The local-equilibrium assumption in point-defect diffusion

1. Result and premises

C_I and C_V are the concentrations of self-interstitials and vacancies in silicon, each summed over charge states. Temperature and doping are uniform and constant, so the diffusivities D_I and D_V are constants. Fluxes are Fickian. The region contains no sinks for defects; I and V appear and vanish in pairs.

Assumption under study: the Frenkel reaction I + V ⇌ 0 is so fast that

C_I C_V = K at every point and time. (A)

Result under (A):

(1 + C_V/C_I) ∂C_I/∂t = div[(D_I + D_V C_V/C_I) grad C_I]. (1)

Small disturbances of a uniform state spread with

D_eff = (D_I C_I + D_V C_V)/(C_I + C_V). (2)

2. Where the assumption enters

Let W be the net recombination rate, in pairs per volume and time:

∂C_I/∂t = D_I ∇²C_I − W
∂C_V/∂t = D_V ∇²C_V − W. (3)

Subtract. W cancels, whatever its form:

∂(C_I − C_V)/∂t = div(D_I grad C_I − D_V grad C_V). (4)

Equation (4) needs no local equilibrium. It is one equation for two fields, and (A) supplies the second relation. From C_V = K/C_I:

∂C_V/∂t = −(C_V/C_I) ∂C_I/∂t
grad C_V = −(C_V/C_I) grad C_I.

Inserted in (4), these give (1). For a small disturbance of a uniform state the coefficients in (1) are constants to first order. Division by 1 + C_V/C_I gives (2).

So (A) does one job: it fixes how much vacancy deficit accompanies a given interstitial excess. A finite reaction rate changes this ratio, and with it the weights in D_eff.

3. Finite reaction rate

Replace (A) by mass-action kinetics with rate constant k:

W = k(C_I C_V − K). (5)

From here on, C_I and C_V denote the uniform background, with C_I C_V = K. Add small disturbances i and v, both proportional to cos(qx) e^(−st). The period is λ = 2π/q and s is the decay rate. To first order

W = k(C_V i + C_I v).

Abbreviations:

Δ = D_I − D_V
f = C_V/(C_I + C_V)
S = k(C_I + C_V)
X = Δq²/S.

S is the relaxation rate of the reaction at q = 0. X compares the difference of the two diffusion rates with S. In this notation D_eff = D_V + (1 − f)Δ = D_I − fΔ.

4. First correction

Step 1: the reaction rate that transport demands. The interstitial equation in (3) gives

W = (s − D_I q²) i.

At leading order s = D_eff q², hence

W = −(D_I − D_eff) q² i = −fΔq² i.

For D_I > D_V, W is negative at a crest of i: interstitials leave faster than the common decay allows, and net pair generation replaces them. A nonzero W requires C_I C_V ≠ K. This is the departure that (A) suppresses.

Step 2: the corrected ratio. Solve W = k(C_V i + C_I v) for v:

v = −(C_V/C_I) i + W/(k C_I).

With W from step 1 and f/C_V = 1/(C_I + C_V):

v = −(C_V/C_I)(1 + X) i. (6)

Local equilibrium is the case X = 0.

Step 3: the corrected decay rate. For the chosen mode (4) reads

s(i − v) = q²(D_I i − D_V v).

Write ρ = C_V/C_I and insert (6):

s/q² = [D_I + D_V ρ(1 + X)]/[1 + ρ(1 + X)].

Expand to first order in X. The coefficient of X is −ρΔ/(1 + ρ)² = −f(1 − f)Δ. Therefore

s = D_eff q² − (D_I − D_V)² C_I C_V q⁴/[k(C_I + C_V)³] + … (7)

The correction contains the square of D_I − D_V. It lowers the decay rate whichever defect is faster, and it vanishes for D_I = D_V. In the form

s = D_eff q²(1 − ℓ²q² + …)

the correction length ℓ obeys

ℓ² = (D_I − D_V)² C_I C_V/[k(C_I + C_V)²(D_I C_I + D_V C_V)]. (8)

5. How far the expansion reaches

The linearised equations can be solved without expansion. Subtract D_V q² from the decay rate and divide by S, so that s = D_V q² + S u. The amplitudes (i, v) then form an eigenvector of the matrix with rows

(X + f, 1 − f)
(f, 1 − f).

Its trace is 1 + X and its determinant is (1 − f)X. The smaller root is

u = ½{1 + X − √[(1 + X)² − 4(1 − f)X]}. (9)

Its series is

u = (1 − f)X − f(1 − f)X² − f(1 − f)(1 − 2f)X³ + …

The first two terms reproduce (7). The third divided by the second is (1 − 2f)X. So ℓ²q² gives the size of the correction, while X controls the expansion. A small ℓ²q² alone does not justify stopping at the first correction.

A bound follows for D_I > D_V. Trace and determinant are then positive and the roots are real, so u > 0 and s > D_V q². The fractional slowdown

η = 1 − s/(D_eff q²)

therefore obeys

η < 1 − D_V/D_eff. (10)

The bound does not contain k. It is approached at short periods: for X → ∞, u tends to 1 − f and s/q² tends to D_V. The first row of the matrix gives v/i = (u − f − X)/(1 − f), which grows without limit in magnitude. The slow mode has then become a vacancy disturbance.

6. Numbers: silicon under nitridation

Model: bulk silicon at 1100 °C below a nitrided surface that has set up a uniform vacancy supersaturation. All defect parameters are assumed, so the results belong to the model.

Assumed equilibrium concentrations: C_I* = 5 × 10¹² cm⁻³, C_V* = 10¹³ cm⁻³.
Assumed diffusivities: D_I = 2 × 10⁻⁵ cm²/s, D_V = 5 × 10⁻⁶ cm²/s.
Assumed supersaturation: C_V/C_V* = 4.

With K = C_I* C_V*, the background is

C_V = 4.00 × 10¹³ cm⁻³
C_I = 1.25 × 10¹² cm⁻³
f = 0.970.

Take the reaction as diffusion-limited: a pair recombines on reaching the separation r, there is no interaction at larger separation, and the pair flux is stationary. Smoluchowski's law gives

k = 4πr(D_I + D_V).

An assumed capture radius r = 0.5 nm gives k = 1.57 × 10⁻¹¹ cm³/s. The reaction relaxes in 1/S = 0.00154 s.

Equations (2) and (8) give

D_eff = 5.45 × 10⁻⁶ cm²/s
ℓ = 433 nm.

Fractional slowdown for three chosen periods, first correction ℓ²q² against η from (9):

λ = 10000 nm: X = 0.914; first correction 7.39 %; full η = 3.95 %
λ = 30000 nm: X = 0.102; first correction 0.821 %; full η = 0.749 %
λ = 100000 nm: X = 0.00914; first correction 0.0739 %; full η = 0.0732 %

At the shortest period the first correction is 1.87 times the full slowdown. At the longest the ratio is 1.009. The bound (10) is 8.33 % for this background.

Toward short periods the full slowdown levels off below the bound (10), while the first correction keeps rising and crosses it. Both are plotted against λ for the nitrided background, with C_V/C_V* = 4, r = 0.5 nm and the diffusivities given above. Toward long periods the two curves merge.

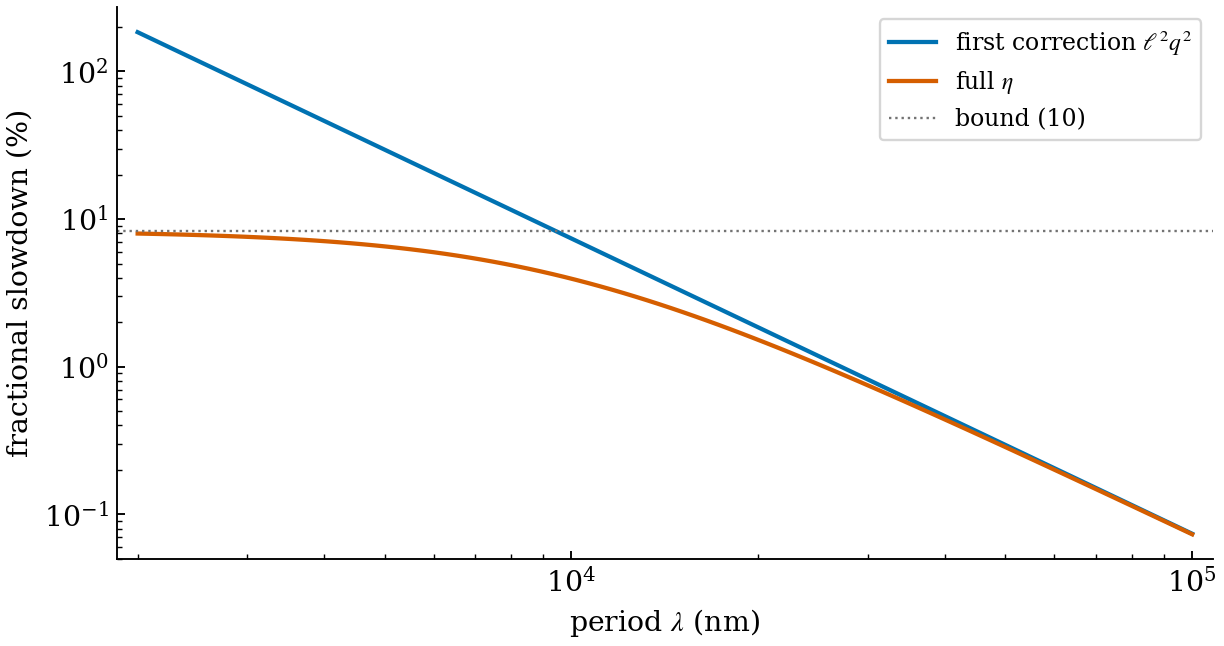

Effect of nitridation. Set the supersaturation to 1 and keep the other parameters. Then ℓ = 1460 nm, and the first correction at a given period is 11.3 times its value under nitridation. Equation (8) shows why: C_I C_V = K is the same in both cases, while C_I + C_V and D_I C_I + D_V C_V are larger in the supersaturated state. Extra vacancies shorten the reaction time and bring D_eff closer to D_V.

7. A reaction barrier

As a model of a reaction barrier E_b, assume that it multiplies the rate constant of section 6 by a Boltzmann factor:

k = 4πr(D_I + D_V) exp(−E_b/k_B T).

S falls by the exponential factor; X and ℓ² rise by its inverse. An assumed E_b = 0.3 eV at 1373.2 K multiplies both by 12.6. At λ = 100000 nm this gives

X = 0.115
first correction = 0.932 %
full η = 0.841 %.

The bound (10) stays at 8.33 %, since D_eff does not depend on k.

8. What the slow mode carries

The second root of the matrix belongs to a fast mode, which decays at the rate S for q → 0. It removes the part of a disturbance that violates (A). Consider a long-period disturbance at times long compared with 1/S and short compared with 1/(D_eff q²). Two conditions fix its amplitudes:

i − v = i₀ − v₀ (pair reactions conserve the difference)
C_V i + C_I v = 0 (the reaction has relaxed).

Hence

i = (1 − f)(i₀ − v₀)
v = −f(i₀ − v₀).

For added interstitials with v₀ = 0, a fraction 1 − f = 3.03 % remains as interstitial excess in the model background. The rest has become a vacancy deficit. This joint disturbance then spreads with D_eff, corrected by (7).

9. Exercise

At what period does the first correction equal 1 % in the nitrided model without a barrier, and what is the full slowdown there?

Solution. Set ℓ²q² = p, with p the stated fraction. Then λ = 2πℓ/√p = 2.72 × 10⁴ nm. There X = 0.124, and (9) gives η = 0.896 %.

10. Summary

Local equilibrium fixes the ratio v/i = −C_V/C_I. A finite reaction rate multiplies this ratio by 1 + X to first order, which shifts weight toward the slower defect and reduces the decay rate by the fraction ℓ²q². The premises are small disturbances, a uniform background, mass-action kinetics and |X| ≪ 1. For larger X, (9) replaces the expansion.